# Ozone delivery through a decomposing water film

**Student:** A silicon wafer lies under a film of acidic ozonated water. Ozone enters at the outer face of the film and is consumed at the silicon. Isn't the flux just the diffusion coefficient times the concentration drop, divided by the thickness?

**Lecturer:** That holds if no ozone is lost on the way. Here it decomposes in the water, so we need a balance that includes the loss. These are the premises.

1. The film is flat, has thickness $\delta$, and is uniform along the wafer. The coordinate $x$ runs from the silicon at $x=0$ to the outer face at $x=\delta$.
2. The water in the film does not flow along $x$. Ozone moves by Fick's law with a constant diffusion coefficient $D>0$.
3. Temperature and acidity are uniform, and ozone decays by a first-order reaction with one rate constant $k>0$. The loss per volume and time is $kc$, where $c(x)$ is the ozone concentration.
4. The outer face is held at $c(\delta)=c_0$.
5. The silicon is a perfect absorber, $c(0)=0$.
6. The state is steady.

We want $J$, the ozone flux into the silicon, counted positive towards the wafer.

## The balance

**Student:** If the state is steady, the flux must be the same at every $x$. Then the decay can't matter.

**Lecturer:** Steady means that the amount in each slice is constant in time. Let $N(x)=-D\,c'(x)$ be the flux in the direction of increasing $x$. For a slice between $x$ and $x+\Delta x$, per unit area, inflow minus outflow minus decay is zero:

$$N(x)-N(x+\Delta x)-\int_x^{x+\Delta x}k\,c(s)\,ds=0 .$$

Divide by $\Delta x$ and let $\Delta x\to0$. This gives $-N'(x)-kc(x)=0$. The flux therefore changes with $x$ wherever $c\neq0$. Inserting Fick's law gives

$$D\,c''(x)=k\,c(x).$$

With the length $\lambda=\sqrt{D/k}$ this reads $c''=c/\lambda^2$.

## The concentration profile

**Student:** I would try exponentials. Why do you reach for hyperbolic functions?

**Lecturer:** They are combinations of the same exponentials, and one of them vanishes at the wafer. Differentiating $\sinh(x/\lambda)$ or $\cosh(x/\lambda)$ twice returns the function divided by $\lambda^2$, so both solve the equation. Their Wronskian is

$$\frac{\sinh^2(x/\lambda)-\cosh^2(x/\lambda)}{\lambda}=-\frac1\lambda\neq0 ,$$

so they are linearly independent. The equation is linear and of second order, and its general solution is

$$c(x)=A\sinh\frac{x}{\lambda}+B\cosh\frac{x}{\lambda}.$$

At the silicon, $c(0)=B=0$. At the outer face, $A\sinh(\delta/\lambda)=c_0$. Since $\delta/\lambda>0$, the hyperbolic sine is not zero and we may divide by it:

$$c(x)=c_0\,\frac{\sinh(x/\lambda)}{\sinh(\delta/\lambda)} .$$

Both constants are fixed, so this is the one solution that meets the premises.

## The flux into the silicon

**Student:** Fick's law has a minus sign. Does your flux come out negative?

**Lecturer:** $N(0)$ does, because ozone moves towards smaller $x$. We count $J$ towards the wafer, so $J=-N(0)=+D\,c'(0)$. The derivative of the profile is

$$c'(x)=\frac{c_0}{\lambda}\,\frac{\cosh(x/\lambda)}{\sinh(\delta/\lambda)} .$$

At $x=0$ the hyperbolic cosine is 1. Also $D/\lambda=D\sqrt{k/D}=\sqrt{kD}$. Hence

$$\boxed{J=\frac{c_0\sqrt{kD}}{\sinh\!\left(\delta\sqrt{k/D}\right)}}$$

**Student:** You set the concentration to zero at the surface. How can a surface with no ozone consume ozone?

**Lecturer:** Replace premise 5 for a moment by a surface reaction with a finite rate coefficient $k_s$, a velocity, so that the surface consumes $k_s c(0)$. The condition at the wafer becomes $D\,c'(0)=k_s\,c(0)$. In the general solution $c(0)=B$ and $c'(0)=A/\lambda$, so $A=k_s\lambda B/D$. The outer condition then gives

$$c_0=B\left(\cosh\frac{\delta}{\lambda}+\frac{k_s\lambda}{D}\sinh\frac{\delta}{\lambda}\right).$$

Solve for $B$, multiply by $k_s$, and divide numerator and denominator by $k_s$:

$$J=k_sB=\frac{c_0}{\dfrac{1}{k_s}\cosh\dfrac{\delta}{\lambda}+\dfrac{\lambda}{D}\sinh\dfrac{\delta}{\lambda}} .$$

As $k_s\to\infty$ the first term in the denominator vanishes and the boxed flux remains. The surface concentration $c(0)=J/k_s$ tends to zero while the product $k_sc(0)$ stays finite. The perfect absorber is this limit.

## Does faster decay raise the flux?

**Student:** The numerator contains $\sqrt{k}$. Faster decomposition seems to deliver more ozone, which is absurd.

**Lecturer:** The denominator also contains $k$. Collect everything in the dimensionless number

$$\varphi=\frac{\delta}{\lambda}=\delta\sqrt{\frac{k}{D}} .$$

Since $\sqrt{kD}=D\varphi/\delta$, the result becomes

$$J=J_0\,\frac{\varphi}{\sinh\varphi},\qquad J_0=\frac{Dc_0}{\delta}.$$

At fixed $D$, $c_0$ and $\delta$, the decay constant acts through $\varphi/\sinh\varphi$ alone. Its derivative is

$$\frac{d}{d\varphi}\,\frac{\varphi}{\sinh\varphi}=\frac{\sinh\varphi-\varphi\cosh\varphi}{\sinh^2\varphi} .$$

The numerator is zero at $\varphi=0$, and its own derivative is $-\varphi\sinh\varphi$, which is negative for $\varphi>0$. So the numerator is negative for every $\varphi>0$, and $J$ falls as $k$ rises.

**Student:** And your formula returns mine when decay is slow?

**Lecturer:** Yes. Slow means $\varphi\ll1$, which compares $k$ with $D/\delta^2$. From $\sinh\varphi=\varphi+\varphi^3/6+O(\varphi^5)$,

$$\frac{\varphi}{\sinh\varphi}=\frac{1}{1+\varphi^2/6+O(\varphi^4)}=1-\frac{\varphi^2}{6}+O(\varphi^4).$$

Thus $J\to J_0=Dc_0/\delta$ as $k\to0$. Setting $k=0$ from the start agrees: $c''=0$ gives $c=c_0x/\delta$, whose slope times $D$ is $J_0$.

## Where the lost ozone comes from

**Student:** Let me test that correction. For slow decay I use the straight profile. The total decay per area is $\int_0^\delta k c_0x/\delta\,dx=kc_0\delta/2$. Relative to $J_0$ that is $\varphi^2/2$. You claim the wafer loses $\varphi^2/6$. Who is wrong?

**Lecturer:** Neither figure is wrong; they answer different questions. The outer face is held at $c_0$, so it can supply more ozone when the film consumes some. The flux entering there is

$$J_\delta=D\,c'(\delta)=c_0\sqrt{kD}\,\coth\varphi=J_0\,\varphi\coth\varphi=J_0\left(1+\frac{\varphi^2}{3}+O(\varphi^4)\right).$$

The entry flux rises by $\varphi^2/3$ and the wafer flux falls by $\varphi^2/6$, both relative to $J_0$. Their sum is your $\varphi^2/2$. To this order, two thirds of the decay are covered by extra supply, and one third is taken from the wafer.

**Student:** Does the account also close when decay is fast?

**Lecturer:** Integrate the loss over the full profile:

$$\int_0^\delta k\,c\,dx=\frac{k\lambda c_0}{\sinh\varphi}\left(\cosh\varphi-1\right)=c_0\sqrt{kD}\,\frac{\cosh\varphi-1}{\sinh\varphi},$$

because $k\lambda=\sqrt{kD}$. The right-hand side is $J_\delta-J$ for any $\varphi>0$. Dividing the two fluxes also gives the fraction of entering ozone that reaches the silicon:

$$\frac{J}{J_\delta}=\frac{1}{\cosh\varphi}.$$

## A film on silicon

**Student:** Now give me numbers for the wafer.

**Lecturer:** Take a model film of acidic ozonated water on silicon at 20 °C. The thickness is 100 µm, and the outer concentration is held at 0.4 mol/m³. For this temperature and acidity we assume $D=$ 1.5 × 10⁻⁹ m²/s and $k=$ 10⁻³ s⁻¹. The silicon is taken as a perfect absorber, as in premise 5. The results belong to this model.

First compare the lengths. The decay length is $\lambda=$ 1.22 mm, which is longer than the film is thick, and $\varphi=$ 0.0816. The fluxes follow:

| Quantity | Value |
|---|---|
| Flux without decay, $J_0$ | 6.000 × 10⁻⁶ mol/(m² s) |
| Flux into the silicon, $J$ | 5.993 × 10⁻⁶ mol/(m² s) |
| The same $J$, counted in molecules | 3.609 × 10¹⁴ cm⁻² s⁻¹ |
| Reduction of the wafer flux, $1-J/J_0$ | 0.111 % |
| Entering ozone that decays, $1-J/J_\delta$ | 0.332 % |

**Student:** So in this film my first formula would have done. How fast must the decay be before it costs half the flux?

**Lecturer:** Solve $\varphi/\sinh\varphi=1/2$. The left side falls steadily from 1. It tends to zero, because $\sinh\varphi>\varphi^3/6$ makes it smaller than $6/\varphi^2$. There is therefore one root, $\varphi=$ 2.177. From $k=\varphi^2D/\delta^2$, the decay constant that halves the flux is 0.711 s⁻¹, which is 711 times the assumed one. At that decay constant the model film delivers 3.00 × 10⁻⁶ mol/(m² s) to the silicon.

How do the flux into the silicon and the flux entering the film change as the decay becomes faster? The plot shows $J$ and $J_\delta$, both relative to $J_0$, against $k$, with the thickness held at 100 µm and $D$ at 1.5 × 10⁻⁹ m²/s. Both start close to $J_0$, then the wafer flux falls, reaching half of $J_0$ at the marked decay constant, while the entry flux rises; the widening gap between them is the ozone that decays in the film.

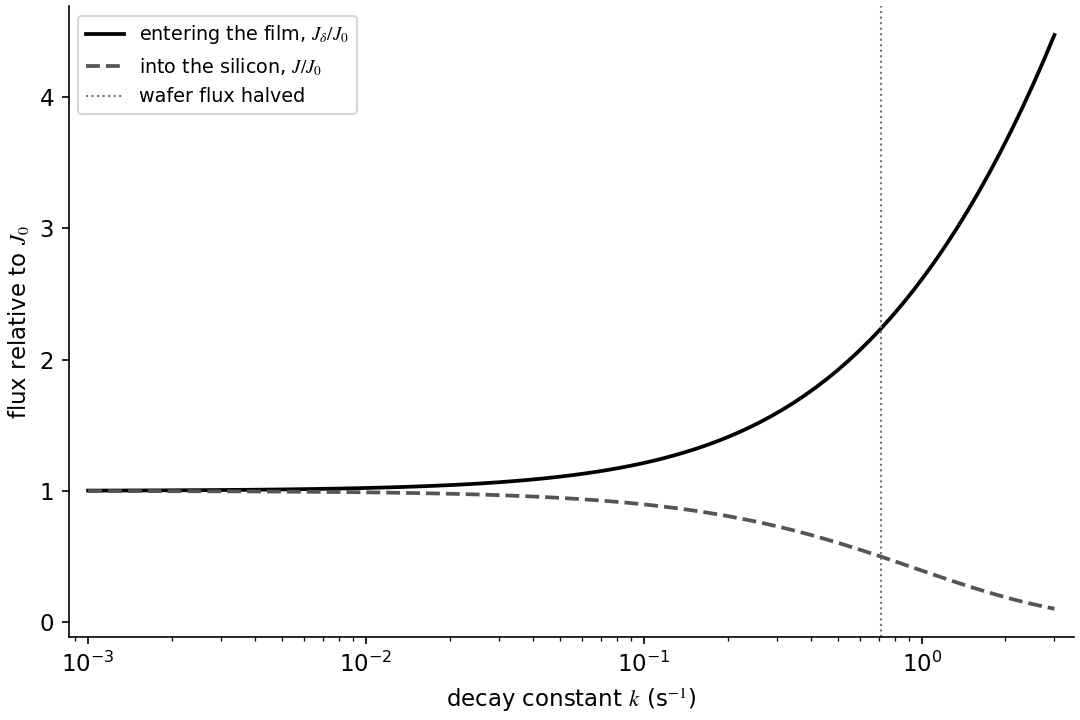

